**Condition for inverse melting at constant ΔCp**

**Statement**

Let L be a disordered phase and S an ordered phase of the same composition at the same fixed pressure. Every difference is taken as L minus S: ΔG = G_L − G_S, and likewise ΔH, ΔS and ΔCp. All quantities are per site, and T is the absolute temperature. The ordered phase melts at Tm, where ΔG = 0 and ΔS = ΔS_f > 0. Let ΔCp be a positive constant, and write r = ΔS_f/ΔCp.

(a) ΔG has a second zero T_i, with 0 < T_i < Tm, if and only if ΔCp > ΔS_f, that is, r < 1. There is then one such zero.

(b) When T_i exists, the four characteristic temperatures are ordered as

T_i < T_H < T_K < Tm,

where ΔH vanishes at T_H = Tm(1 − r) and ΔS vanishes at T_K = Tm exp(−r).

(c) At T_i both ΔS and ΔH are negative, with ΔH = T_i ΔS. S is the stable phase of the two between T_i and Tm, and L is stable below T_i and above Tm. Cooling through T_i turns S into L and releases heat. This is inverse melting.

(d) Suppose that L freezes at a temperature Tg < Tm, so that ΔCp drops to zero there, while ΔH and ΔS are continuous at Tg and keep their values below it. A crossing from S to L on cooling then exists if and only if Tg < T_H. It follows that ΔS(Tg) < 0: the amorphous phase must have lost entropy below that of the crystal before it freezes. This loss is necessary but not sufficient, because a Tg between T_H and T_K satisfies it and gives no crossing.

**First derivation: integration of the heat capacity and concavity**

*The three differences.* At constant pressure dΔH/dT = ΔCp and dΔS/dT = ΔCp/T. Integration from Tm, where ΔH = Tm ΔS_f, gives

ΔH(T) = Tm ΔS_f + ΔCp (T − Tm),

ΔS(T) = ΔS_f + ΔCp ln(T/Tm),

ΔG(T) = ΔS_f (Tm − T) + ΔCp [T − Tm − T ln(T/Tm)].

The last line is ΔH − TΔS. The zeros of the first two lines are T_H = Tm(1 − r), which is positive only for r < 1, and T_K = Tm exp(−r).

*Shape of ΔG.* The first derivative of ΔG is −ΔS and the second is −ΔCp/T, which is negative. ΔG is therefore strictly concave. It rises with T below T_K, where ΔS < 0, and falls with T above T_K, where ΔS > 0. Since r > 0, T_K lies below Tm. On the falling branch Tm is the one zero, and ΔG is positive from T_K up to Tm.

*Counting zeros.* Any second zero must lie on the rising branch, between 0 and T_K. Because ΔG(T_K) > 0 and the branch is strictly monotonic, it contains one zero if the limit of ΔG at T → 0 is negative, and none otherwise. As T ln T tends to zero, that limit is

ΔG(T → 0) = Tm (ΔS_f − ΔCp).

It is negative if and only if ΔCp > ΔS_f, which proves (a). 

*Order of the temperatures.* For r > 0 the inequality exp(−r) > 1 − r holds, so T_H < T_K. Let r < 1, so that T_H is positive. At T_H the enthalpy difference is zero and ΔG = −T_H ΔS(T_H). Since T_H < T_K, ΔS(T_H) is negative and ΔG(T_H) is positive. On the rising branch ΔG is positive only above T_i, so T_i < T_H. This proves (b).

*Signs at the crossing.* From T_i < T_K follows ΔS(T_i) < 0, and ΔG(T_i) = 0 gives ΔH(T_i) = T_i ΔS(T_i) < 0. The transition S → L on cooling changes the enthalpy by ΔH(T_i), so heat is released. The signs of ΔG on the two branches give the stability ranges in (c).

*Freezing.* For T ≤ Tg the differences keep their values at Tg, and

ΔG(T) = ΔH(Tg) − T ΔS(Tg).

First let S be stable at Tg, so ΔG(Tg) > 0. The straight line runs from ΔH(Tg) at T → 0 to a positive value at Tg. It changes sign at a positive temperature if and only if ΔH(Tg) < 0, that is, Tg < T_H. The crossing is then at

T_x = ΔH(Tg)/ΔS(Tg).

If instead T_i exists and Tg ≤ T_i, the crossing at T_i has been reached by the time L freezes, and Tg < T_H holds as well. In both cases Tg < T_H < T_K, hence ΔS(Tg) < 0. This proves (d).

When T_i < Tg < T_H, the straight line is the tangent to ΔG at Tg. A strictly concave function lies below its tangent away from the point of contact, so the line is still positive at T_i. Hence T_x < T_i: freezing moves the crossing to a lower temperature.

**Second derivation: partition functions of a degenerate two-level spin model**

*The model.* Each site of a lattice has either spin 0 or spin 1 pointing up. Two constrained phases are compared. In S all sites have spin 1, and the order parameter, the mean spin, is 1. In L all sites have spin 0, and the order parameter is 0. Mixed configurations are excluded by the constraint. Both phases have the same volume, so the differences of Gibbs and Helmholtz energy coincide.

The spin-1 level, with its coupling energy included, is the zero of energy. It has γ internal states of equal energy. The minimum of the spin-0 level lies at −ε per site, where ε may have either sign. Around this minimum the site has n independent dimensionless coordinates q, each with energy κq²/2, and states are counted with unit density in q. With Boltzmann's constant k, one coordinate contributes the factor

∫ exp[−κq²/(2kT)] dq = (2πkT/κ)^(1/2),

with q running from −∞ to ∞. With ν = n/2 the partition functions per site are

Z_S = γ,  Z_L = exp(ε/kT) (2πkT/κ)^ν.

The factor (2πkT/κ)^ν acts as a degeneracy of the spin-0 level that grows with temperature.

*Free-energy difference.* From ΔG = −kT ln(Z_L/Z_S),

ΔG = −ε − νkT ln(kT/w),  w = (κ/2π) γ^(1/ν).

Differentiation gives ΔS = νk[1 + ln(kT/w)]. Then ΔH = ΔG + TΔS = −ε + νkT and ΔCp = νk, a positive constant.

*Reduced equation.* Let τ = kT/w and η = ε/(νw). The phases coexist when

−τ ln τ = η.

The left side rises from 0 at τ → 0 to its maximum 1/e at τ = 1/e. It then falls, passes zero at τ = 1, and decreases without bound. There are three cases with a transition at which ΔS is positive or two roots merge:

- η ≤ 0: one root, at τ ≥ 1.
- 0 < η < 1/e: two roots, τ_i < 1/e < τ_m < 1.
- η = 1/e: both roots merge at τ = 1/e, where ΔS = 0.

For η > 1/e there is no root. Ordinary melting requires ΔS > 0, hence τ > 1/e. It is thus the single root of the first case or the upper root of the second, and in either case it is called τ_m.

*The criterion.* At melting ΔS_f = νk(1 + ln τ_m), so

τ_m = exp(r − 1).

A second root exists if and only if τ_m < 1, that is, r < 1, or ΔCp > ΔS_f. This is (a). In the model the same condition reads ε > 0: the minimum of the disordered level must lie below the ordered level.

*The order.* ΔH vanishes at τ_H = η and ΔS at τ_K = 1/e. In the two-root case η < 1/e, so τ_H < τ_K. The lower root obeys τ_i = η/(−ln τ_i), and −ln τ_i > 1 because τ_i < 1/e. Therefore τ_i < η = τ_H. Together with τ_K < τ_m this is the order in (b). Division by τ_m gives

T_H/Tm = η/τ_m = −ln τ_m = 1 − r,

T_K/Tm = exp(−1)/exp(r − 1) = exp(−r).

*Signs and re-entrance.* Since τ_i lies below both τ_H and τ_K, ΔH and ΔS are negative at T_i, and ΔG = 0 links them by ΔH = T_i ΔS. ΔG has the sign of −τ ln τ − η, which is positive between the roots and negative outside them. On heating, the mean spin of the stable phase is 0 below T_i, 1 between T_i and Tm, and 0 again above Tm. This is re-entrant order, and it proves (c).

*Freezing.* Let the distribution of the coordinates q be frozen at Tg. The spin-0 level then has a fixed energy E = −ε + νkTg relative to the spin-1 level. The ratio of the numbers of states of the two levels is also fixed, at Γ = (e kTg/w)^ν, since k ln Γ = ΔS(Tg). What remains below Tg is a pair of plain levels:

ΔG(T) = E − kT ln Γ.

If S is stable at Tg, the ordered level can lose its stability on cooling only to a level of lower energy, E < 0, because E is the limit of ΔG at T → 0 and ΔG is linear in T. Conversely, E < 0 makes ΔG negative at low temperature and gives a crossing. With ΔG(Tg) > 0, E < 0 also forces ln Γ < 0: the frozen disordered level has fewer states than the ordered one. If L is already stable at Tg ≤ T_i, then kTg/w < η < 1/e, which again gives E < 0 and Γ < 1. In both cases E < 0 means Tg < T_H, which is (d).

**Consequences**

*Position of T_i.* With t = T_i/Tm, the condition ΔG = 0 can be solved for r:

r = 1 + t ln t/(1 − t).

Its derivative with respect to t is (ln t + 1 − t)/(1 − t)², negative for 0 < t < 1 because ln t < t − 1. As t goes from 0 to 1, r falls from 1 to 0. Each r between 0 and 1 thus belongs to one T_i, and a larger r gives a lower T_i/Tm. For T_i at half of Tm the formula gives r = 1 − ln 2 = 0.307.

*Largest driving force.* The driving force for L → S is ΔG. Its maximum is at T_K, where ΔS = 0, and equals

ΔG(T_K) = ΔCp Tm [r − 1 + exp(−r)] = νw(1/e − η).

Since ΔG vanishes at both T_i and Tm, the integral of ΔS between them is zero. The area of negative ΔS from T_i to T_K equals the area of positive ΔS from T_K to Tm, and each equals ΔG(T_K).

*Closing of the ordered range.* If ε changes at fixed ν and w, a coexistence temperature moves by dT/dε = −1/ΔS. Increasing ε lowers Tm and raises T_i, so the ordered range shrinks from both ends. It closes at ε = νw/e.

**Numerical example**

The model system has these assumed parameters: ε = 12 meV, κ = 60 meV, n = 2 and γ = 4. They give ν = 1.00, w = 38.2 meV and η = 0.314, which lies between 0 and 1/e. The roots of the reduced equation are τ_i = 0.188 and τ_m = 0.584. At melting r = 0.462, so ΔCp exceeds ΔS_f.

| Temperature | T (K) | ΔH (meV) | ΔS/k | ΔG (meV) |
|---|---|---|---|---|
| T_i | 83.3 | −4.82 | −0.672 | 0 |
| T_H | 139 | 0 | −0.158 | 1.89 |
| T_K | 163 | 2.05 | 0 | 2.05 |
| Tm | 259 | 10.3 | 0.462 | 0 |

At these values of ν and w the ordered range closes when ε reaches 14.1 meV.

Two assumed freezing temperatures show the difference between the entropy condition and the full condition.

- Tg = 150 K lies between T_H and T_K. Here ΔS(Tg)/k = −0.0835 is negative, but ΔH(Tg) = 0.926 meV is positive. ΔG stays positive at all lower temperatures, and S does not transform to L.
- Tg = 110 K lies between T_i and T_H. Here ΔS(Tg)/k = −0.394 and ΔH(Tg) = −2.52 meV are both negative. The frozen phase becomes the stable one below T_x = 74.3 K, which is lower than T_i.

ΔG per site is plotted against temperature for L without freezing and for L frozen at Tg = 150 K and Tg = 110 K, with ε = 12 meV, κ = 60 meV, n = 2 and γ = 4 held fixed. Below its Tg each frozen phase leaves the concave curve along the tangent. The line from the higher Tg stays above zero, while the line from the lower Tg crosses zero somewhat below T_i.

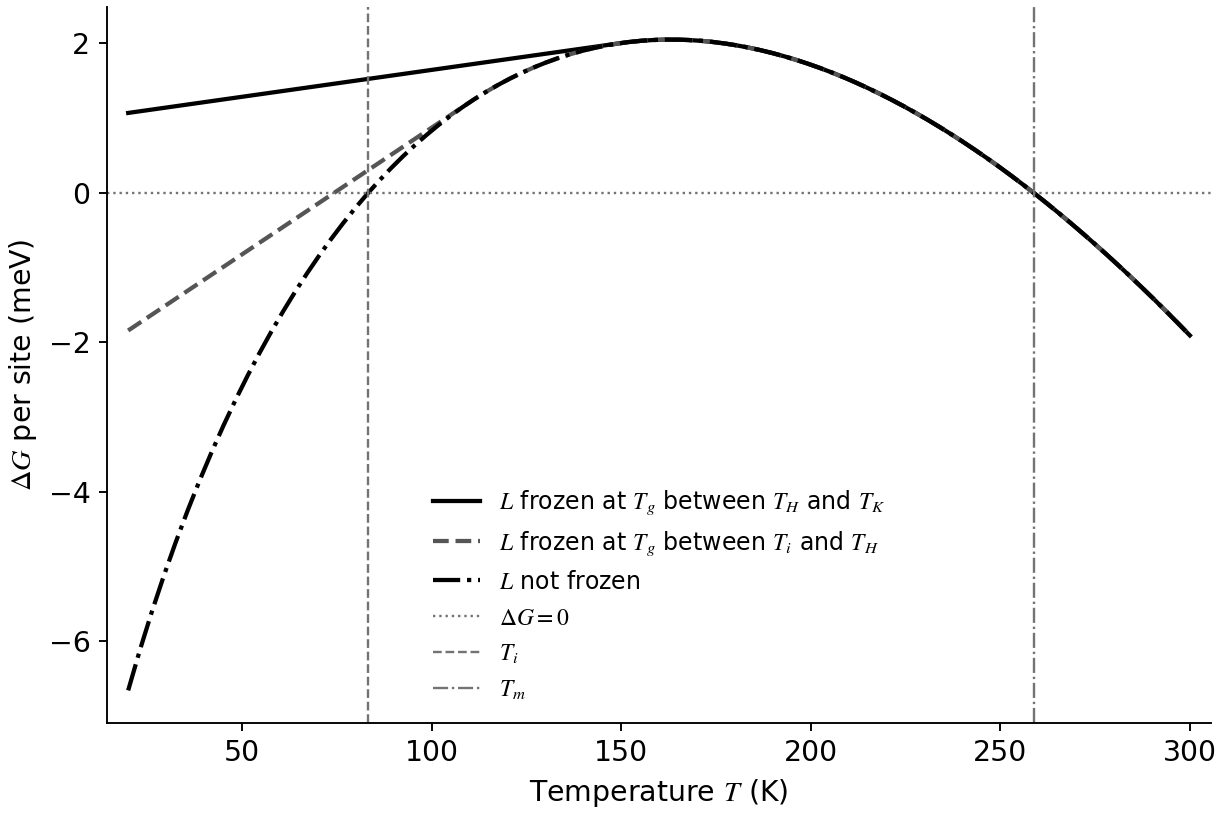

**What each route assumes**

*Both routes* compare two phases of equal composition at fixed pressure, and both take L to keep a well-defined free energy below Tm, where it is metastable down to T_i. Parts (a) to (c) take ΔCp to be constant at all temperatures to which they refer, including those below T_i and above Tm. Part (d) requires it between Tg and Tm, and replaces it below Tg by zero with ΔH and ΔS continuous.

*The first route* uses the thermodynamic relations for H, S and G and the data Tm, ΔS_f and ΔCp. It needs no microscopic picture. It also covers ΔCp ≤ 0: then ΔS ≥ ΔS_f > 0 at all T < Tm, ΔG rises on cooling, and no second zero lies below Tm.

*The second route* assumes the canonical distribution, uniform phases with mixed configurations excluded, equal volumes, and independent quadratic coordinates treated by classical integrals. The constancy of ΔCp is then a result and not a premise. In the model ν is a multiple of 1/2, but the analysis of the reduced equation uses only ν > 0. The choice

ν = ΔCp/k,  w = kTm exp(1 − r),  ε = Tm(ΔCp − ΔS_f)

reproduces any given Tm, ΔS_f and positive ΔCp, so the root analysis covers the same cases as the statement.